\textbf{Student.} The rotation--vibration Hamiltonian couples the angular momentum of a molecule to its vibrations, yet the partition function is written as a rotational factor times a vibrational factor, with no Coriolis constant in either. What removes the coupling?

\textbf{Lecturer.} A shift of a variable of integration. We carry it out first in classical mechanics and then for the quantum levels of a symmetric top. Take a nonlinear molecule in one electronic state, with potential energy $V$, in the canonical ensemble with $\beta=1/k_{\mathrm B}T$. The translation of the centre of mass is separated off, and the body-fixed axes are the Eckart axes. In that frame nucleus $i$, of mass $M_i$, sits at
\begin{equation}
\mathbf r_i=\mathbf r_i^0+M_i^{-1/2}\sum_{k=1}^{n}\mathbf e_{ik}Q_k,
\qquad \sum_i\mathbf e_{ij}\cdot\mathbf e_{ik}=\delta_{jk},
\end{equation}
where the $Q_k$ are the $n$ mass-weighted normal coordinates. If the frame turns with angular velocity $\boldsymbol\omega$, the nucleus has velocity $\boldsymbol\omega\times\mathbf r_i+\dot{\mathbf r}_i$. The Eckart condition $\sum_iM_i\,\mathbf r_i^0\times\dot{\mathbf r}_i=0$ reduces $\sum_iM_i\,\mathbf r_i\times\dot{\mathbf r}_i$ to $\sum_k\mathbf u_k\dot Q_k$, with
\begin{equation}
\mathbf u_k=\sum_j\boldsymbol\zeta_{jk}Q_j,
\qquad
\boldsymbol\zeta_{jk}=\sum_i\mathbf e_{ij}\times\mathbf e_{ik}=-\boldsymbol\zeta_{kj}.
\end{equation}
The $\boldsymbol\zeta_{jk}$ are the Coriolis constants. With the instantaneous inertia tensor $\mathsf I(Q)$, the kinetic energy is given by
\begin{equation}
\begin{aligned}
2E_{\mathrm{kin}}&=\boldsymbol\omega\cdot\mathsf I\boldsymbol\omega
+2\sum_k(\boldsymbol\omega\cdot\mathbf u_k)\dot Q_k+\sum_k\dot Q_k^2\\
&=\boldsymbol\omega\cdot\mu^{-1}\boldsymbol\omega+\sum_k(\dot Q_k+\boldsymbol\omega\cdot\mathbf u_k)^2 .
\end{aligned}
\label{eq:kin}
\end{equation}
The second line completes the square and defines
\begin{equation}
\mu^{-1}(Q)=\mathsf I(Q)-\sum_k\mathbf u_k\mathbf u_k^{\mathsf T}.
\label{eq:mu}
\end{equation}
We assume this matrix to be positive definite throughout the region of $Q$ over which we integrate.

\textbf{Student.} Those are velocities. The canonical ensemble needs momenta.

\textbf{Lecturer.} Differentiating $E_{\mathrm{kin}}$ gives the momenta $P_k=\dot Q_k+\boldsymbol\omega\cdot\mathbf u_k$ and the total angular momentum $\mathbf J=\mathsf I\boldsymbol\omega+\sum_k\mathbf u_k\dot Q_k$. Define the vibrational angular momentum
\begin{equation}
\mathbf p=\sum_k\mathbf u_kP_k=\sum_{j,k}\boldsymbol\zeta_{jk}Q_jP_k .
\end{equation}
Subtraction gives $\mathbf J-\mathbf p=\mu^{-1}\boldsymbol\omega$, so \eqref{eq:kin} leads to
\begin{equation}
H=\tfrac12(\mathbf J-\mathbf p)\cdot\mu\,(\mathbf J-\mathbf p)+H_{\mathrm{vib}},
\qquad
H_{\mathrm{vib}}=\tfrac12\sum_kP_k^2+V(Q).
\label{eq:H}
\end{equation}
The Coriolis coupling is the cross term $-\mathbf J\cdot\mu\,\mathbf p$. It comes together with the term $\tfrac12\mathbf p\cdot\mu\,\mathbf p$, which contains no rotational variable.

\textbf{Student.} You are about to integrate over $\mathbf J$. But its components are not canonical momenta, so $d^3J$ is not the phase-space measure.

\textbf{Lecturer.} Then we need the Jacobian. Use Euler angles $\phi,\theta,\chi$ in the $zyz$ convention. The momentum conjugate to each angle is the projection of $\mathbf J$ on the axis of that rotation:
\begin{equation}
\begin{aligned}
\Pi_\phi&=-J_x\sin\theta\cos\chi+J_y\sin\theta\sin\chi+J_z\cos\theta,\\
\Pi_\theta&=J_x\sin\chi+J_y\cos\chi,\qquad \Pi_\chi=J_z .
\end{aligned}
\end{equation}
The determinant of this linear map is $-\sin\theta$, so $d\Pi_\phi\,d\Pi_\theta\,d\Pi_\chi=\sin\theta\,d^3J$. Since \eqref{eq:H} contains no Euler angle, the angles contribute $\int\sin\theta\,d\phi\,d\theta\,d\chi=8\pi^2$. We count identical nuclei by dividing by the symmetry number $\sigma$ and leave out the nuclear-spin degeneracy. The classical partition function is then
\begin{equation}
Z_{\mathrm{cl}}=\frac{8\pi^2}{\sigma h^{n+3}}\int d^nQ\,d^nP\;e^{-\beta H_{\mathrm{vib}}}
\int d^3J\;e^{-\frac12\beta(\mathbf J-\mathbf p)\cdot\mu(\mathbf J-\mathbf p)} .
\end{equation}

\textbf{Student.} But $\mathbf p$ depends on $Q$ and $P$, which are also being integrated. How can you shift by it?

\textbf{Lecturer.} The integrand is positive, so Tonelli's theorem lets us do the $\mathbf J$ integral first, at fixed $Q$ and $P$. There $\mathbf p$ is a constant vector, and $\mathbf J'=\mathbf J-\mathbf p$ ranges over the same three-dimensional space with unit Jacobian. Rotate $\mathbf J'$ to the principal axes of $\mu$. Each eigenvalue $\mu_\alpha$ gives a Gaussian integral $(2\pi/\beta\mu_\alpha)^{1/2}$, and the product of the three is $(2\pi/\beta)^{3/2}(\det\mu)^{-1/2}$. Hence
\begin{equation}
Z_{\mathrm{cl}}=\frac{8\pi^2}{\sigma h^{3}}\left(\frac{2\pi}{\beta}\right)^{3/2}
\int\frac{d^nQ\,d^nP}{h^n}\,[\det\mu(Q)]^{-1/2}\,e^{-\beta H_{\mathrm{vib}}} .
\label{eq:Zcl}
\end{equation}
The vector $\mathbf p$ has gone, and we have assumed neither a harmonic potential nor a weak coupling. At fixed $Q$ and $P$ the distribution of $\mathbf J$ is a Gaussian centred on $\mathbf p$. The coupling moves its centre and leaves its integral unchanged.

\textbf{Student.} The Coriolis constants have not all gone. They are still inside $\mu$, by \eqref{eq:mu}.

\textbf{Lecturer.} They are. What cancels is the dependence on $\mathbf p$, while $[\det\mu(Q)]^{-1/2}$ remains as a weight on the configurations. The product form follows from a further premise, that $\mu$ is frozen at its equilibrium value. For a symmetric top with axis $z$, write this value as $\mu=(2/\hbar^2)\,\mathrm{diag}(B,B,A)$, where the rotational constants $A$ and $B$ are energies. With $a=\beta A$ and $b=\beta B$, the factor multiplying the vibrational phase-space integral in \eqref{eq:Zcl} becomes
\begin{equation}
Z_{\mathrm{rot}}=\frac{1}{\sigma b}\sqrt{\frac{\pi}{a}} .
\label{eq:Zrot}
\end{equation}

\textbf{Student.} All of that needs continuous variables. In quantum mechanics the projection of $\mathbf J$ on the axis is an integer times $\hbar$, and I cannot shift an integer by an arbitrary amount. Nor do I want to treat the vibration classically.

\textbf{Lecturer.} Then take \eqref{eq:H}, with the frozen $\mu$, as the Hamiltonian operator of a model. Give the model one doubly degenerate harmonic mode $(Q_1,Q_2)$ of frequency $\nu$, with $\boldsymbol\zeta_{12}$ directed along $z$ and of component $\zeta$. Then $p_x=p_y=0$ and $p_z=\zeta L$, where $L=Q_1P_2-Q_2P_1$, and
\begin{equation}
H=\frac{B}{\hbar^2}(\mathbf J^2-J_z^2)+\frac{A}{\hbar^2}(J_z-\zeta L)^2+H_{\mathrm{vib}} .
\end{equation}
The operators $\mathbf J^2$ and $J_z$ commute and act on the Euler angles. The operators $L$ and $H_{\mathrm{vib}}$ act on the normal coordinates, and they commute because the oscillator is isotropic. All four therefore have common eigenstates. Let $\hbar K$ and $\hbar l$ be the eigenvalues of $J_z$ and $L$, both referred to the same axis. Measured from the ground level, the energies are
\begin{equation}
E=h\nu v+B[J(J+1)-K^2]+A(K-\zeta l)^2 ,
\label{eq:E}
\end{equation}
with $v=0,1,2,\dots$, $l=-v,-v+2,\dots,v$ and $J\ge|K|$. Each level has $2J+1$ orientations in space. Expanding the square gives
\begin{equation}
\begin{aligned}
E&=G(v,l)+BJ(J+1)+(A-B)K^2-2A\zeta Kl,\\
G(v,l)&=h\nu v+A\zeta^2l^2 .
\end{aligned}
\label{eq:G}
\end{equation}
We call $G$ the vibrational energy, since it is the part that is independent of $J$ and $K$.

Put $x=e^{-\beta h\nu}$. At given $l$ the quantum number $v$ takes the values $|l|,|l|+2,\dots$, so the sum over $v$ is a geometric series with value $w_l=x^{|l|}/(1-x^2)$. Summing this over $l$, with and without a factor $l^2$, gives
\begin{equation}
Z_{\mathrm{vib}}=\sum_lw_l=\frac{1}{(1-x)^2},
\qquad
\langle l^2\rangle=\frac{\sum_ll^2w_l}{Z_{\mathrm{vib}}}=\frac{2x}{(1-x)^2}.
\label{eq:vib}
\end{equation}
Angle brackets denote averages with the weights $w_l$. We keep the divisor $\sigma$ as a premise of the model, so that
\begin{equation}
\begin{aligned}
Z&=\frac1\sigma\sum_{l=-\infty}^{\infty}w_l\sum_{K=-\infty}^{\infty}e^{-a(K-\zeta l)^2}F(K),\\
F(K)&=\sum_{J=|K|}^{\infty}(2J+1)\,e^{-b[J(J+1)-K^2]} .
\end{aligned}
\label{eq:Z}
\end{equation}

\textbf{Student.} The coefficient of $K^2$ in \eqref{eq:G} is $A-B$. Completing the square with that coefficient gives $A^2\zeta^2l^2/(A-B)$, which does not match $A\zeta^2l^2$. Have you hidden the mismatch in $F$?

\textbf{Lecturer.} The sum over $J$ starts at $|K|$, and that lower limit restores the missing $BK^2$. To see it, we expand for small $a$ and $b$ at fixed $b/a$, $x$ and $\zeta$. Keeping $x$ fixed keeps the vibration quantum mechanical. With $y=J+\tfrac12$, the summand of $F$ is
\begin{equation}
f(y)=2y\,e^{-b(y^2-K^2-1/4)},
\end{equation}
evaluated at the midpoints of unit intervals that begin at $y=|K|$. The midpoint form of the Euler--Maclaurin formula gives the asymptotic series
\begin{equation}
\begin{aligned}
F(K)&=\int_{|K|}^{\infty}f(y)\,dy+\frac{f'(|K|)}{24}+\dots\\
&=\frac{e^{b/4}}{b}\left[1+\frac{b}{12}-\frac{b^2K^2}{6}+\dots\right],
\end{aligned}
\label{eq:F}
\end{equation}
where $f'(|K|)=e^{b/4}(2-4bK^2)$. Each further term carries two more derivatives of $f$. Since $f$ depends on $y$ through $\sqrt b\,y$, the omitted terms in the bracket are $b^2,b^3,\dots$ times polynomials in $bK^2$. The Gaussian in \eqref{eq:Z} has a width of order $a^{-1/2}$, so $bK^2$ is of order one. To leading order, therefore, $F=1/b$, independent of $K$, and the coefficient of $K^2$ in the remaining sum is $A$.

\textbf{Student.} That still leaves a sum over integers, centred on $\zeta l$, which need not be an integer.

\textbf{Lecturer.} Apply the Poisson summation formula. For real $s$, the Fourier transform of $e^{-a(K-s)^2}$ at wave number $2\pi m$ is $\sqrt{\pi/a}\,e^{-\pi^2m^2/a}e^{-2\pi ims}$. Pairing $m$ with $-m$ gives
\begin{equation}
\begin{aligned}
\sum_Ke^{-a(K-s)^2}&=\sqrt{\frac\pi a}\;\Theta(s),\\
\Theta(s)&=1+2\sum_{m=1}^{\infty}q^{m^2}\cos2\pi ms,\qquad q=e^{-\pi^2/a}.
\end{aligned}
\label{eq:poisson}
\end{equation}
Because $q^{m^2}\le q^m$, we have $|\Theta-1|\le2q/(1-q)$ for every $s$. This bound on the effect of the discreteness of $K$ vanishes faster than any power of $a$. Now set $s=\zeta l$ and multiply by $e^{a\zeta^2l^2}$:
\begin{equation}
S_l\equiv\sum_Ke^{-\beta(AK^2-2A\zeta Kl)}=\sqrt{\frac\pi a}\;e^{+\beta A\zeta^2l^2}\,\Theta(\zeta l).
\label{eq:S}
\end{equation}
By \eqref{eq:G}, the Boltzmann factor of the vibrational energy contains $e^{-\beta A\zeta^2l^2}$. The two exponentials cancel for each $l$ separately, and to leading order
\begin{equation}
Z=\frac{1}{\sigma b}\sum_lw_l\,e^{-a\zeta^2l^2}S_l=Z_{\mathrm{rot}}Z_{\mathrm{vib}} .
\label{eq:main}
\end{equation}
The vibrational factor is that of the oscillator with energies $h\nu v$, without the term $A\zeta^2l^2$.

\textbf{Student.} But $a\zeta^2l^2$ is itself of first order, and you dropped first-order terms from $F$. Could they bring $\zeta$ back at the same order?

\textbf{Lecturer.} Keep them and see. Differentiate \eqref{eq:poisson} once and twice with respect to $s$. Apart from terms containing $q$, the means of $K$ and $K^2$ under the weight $e^{-a(K-s)^2}$ are
\begin{equation}
\overline K=s,\qquad\overline{K^2}=\frac1{2a}+s^2 .
\end{equation}
The first relation, $\overline K=\zeta l$, says that the distribution is centred on the vibrational angular momentum, as we found classically. Inserting the second into \eqref{eq:F} and \eqref{eq:Z} gives
\begin{equation}
Z=Z_{\mathrm{rot}}Z_{\mathrm{vib}}\,e^{b/4}\left[1+\frac b{12}\left(1-\frac ba\right)+O(b^2)\right],
\label{eq:first}
\end{equation}
so the first-order correction is free of $\zeta$. The constant $\zeta$ first enters through the term $-b^2s^2/6$. The omitted terms of \eqref{eq:F} cannot compete with it. The Gaussian mean of a polynomial in $bK^2$ is an even polynomial in $\sqrt b\,s$, so its dependence on $s$ begins at order $b$, and those terms already carry a factor $b^2$. Averaging over $l$, we obtain
\begin{equation}
\frac{Z(\zeta)}{Z(0)}=1-\delta+O(b^3),
\qquad
\delta=\frac{b^2\zeta^2\langle l^2\rangle}{6}.
\label{eq:delta}
\end{equation}

\textbf{Student.} If the coupling matters so little, why can I not drop the cross term in \eqref{eq:G}, keep $G$ as my vibrational energy, and multiply by the rigid-rotor factor?

\textbf{Lecturer.} Because you would drop one of two terms that cancel. Your product would be $\rho\,Z_{\mathrm{rot}}Z_{\mathrm{vib}}$, with
\begin{equation}
\rho=\left\langle e^{-a\zeta^2l^2}\right\rangle
=\frac{1-x}{1+x}\sum_lx^{|l|}e^{-a\zeta^2l^2}
=1-a\zeta^2\langle l^2\rangle+O(a^2).
\label{eq:rho}
\end{equation}
That is an error of first order, whereas the true effect \eqref{eq:delta} is of second order.

The opposite choice, keeping the cross term and dropping $A\zeta^2l^2$, makes the partition function diverge. Take $v=|l|$, let $K$ be the integer nearest to $\zeta l$, and put $J=|K|$. Then \eqref{eq:E} gives
\begin{equation}
E-A\zeta^2l^2\le h\nu|l|+B\left(|\zeta l|+\tfrac12\right)+\frac{A}{4}-A\zeta^2l^2 ,
\end{equation}
which for $\zeta\ne0$ tends to $-\infty$ as $|l|$ grows. The two terms must be kept together or dropped together.

\textbf{Student.} How large are these effects for a low bending mode?

\textbf{Lecturer.} Take propyne as the feed gas for a carbon-film deposition at $T=400$~K, and represent it by our model top, with its low bend as the degenerate mode. The parameters are assumed: $A/hc=5$~cm$^{-1}$, $B/hc=0.3$~cm$^{-1}$, $\nu/c=330$~cm$^{-1}$, $\zeta=0.9$ and $\sigma=3$, where $c$ is the speed of light. The results therefore belong to the model and are not data on propyne.

The thermal energy is $k_{\mathrm B}T/hc=278.0$~cm$^{-1}$, which gives $a=0.01798$, $b=0.001079$, $x=0.3051$ and $\langle l^2\rangle=1.264$. For $l=0$ the root-mean-square value of $K$ is $(2a)^{-1/2}=5.27$. At $K=5$ the levels with $v=1$ and $l=\pm1$ are split by $A(K+\zeta)^2-A(K-\zeta)^2$, which corresponds to 90~cm$^{-1}$, or $0.32\,k_{\mathrm B}T$.

The exponent in $q$ is $\pi^2/a=549$, so $\Theta=1$ to all the figures below. Summing the definition of $S_l$ term by term gives:
\begin{center}
\begin{tabular}{cccc}
\hline
$|l|$ & $S_l/\sqrt{\pi/a}$ & $e^{-a\zeta^2l^2}$ & product\\
\hline
1 & 1.01467 & 0.98554 & 1.00000\\
2 & 1.06000 & 0.94339 & 1.00000\\
3 & 1.14009 & 0.87712 & 1.00000\\
\hline
\end{tabular}
\end{center}
Equations \eqref{eq:Zrot} and \eqref{eq:vib} give $Z_{\mathrm{rot}}=4083$ and $Z_{\mathrm{vib}}=2.071$. Their product \eqref{eq:main} is $8456$, and the first-order correction \eqref{eq:first} raises it to $8459$.

\textbf{Student.} And my version, with $G$ in the vibrational sum and no cross term?

\textbf{Lecturer.} Equation \eqref{eq:rho} gives $\rho=0.9826$. Your product is too low by 1.74 percent, and your molar free energy $-RT\ln Z$, with $R$ the gas constant, is too high by 58.3~J/mol. With both terms kept, \eqref{eq:delta} shows that the Coriolis coupling lowers $Z$ by 0.20 parts per million and raises the molar free energy by 0.00066~J/mol.

Would your product do better at another temperature? The plot shows its relative error $1-\rho$ from \eqref{eq:rho} and the true effect $\delta$ from \eqref{eq:delta} against $T$ on a logarithmic scale, with $A$, $B$, $\nu$ and $\zeta$ held at the values above. As the bend becomes excited your error keeps growing while $\delta$ levels off, and over the whole range shown the error exceeds the true effect by more than four orders of magnitude.

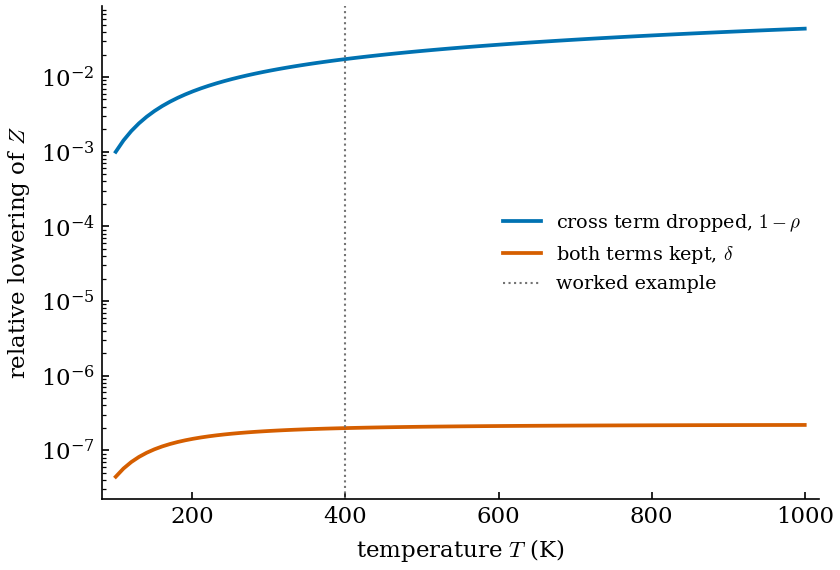

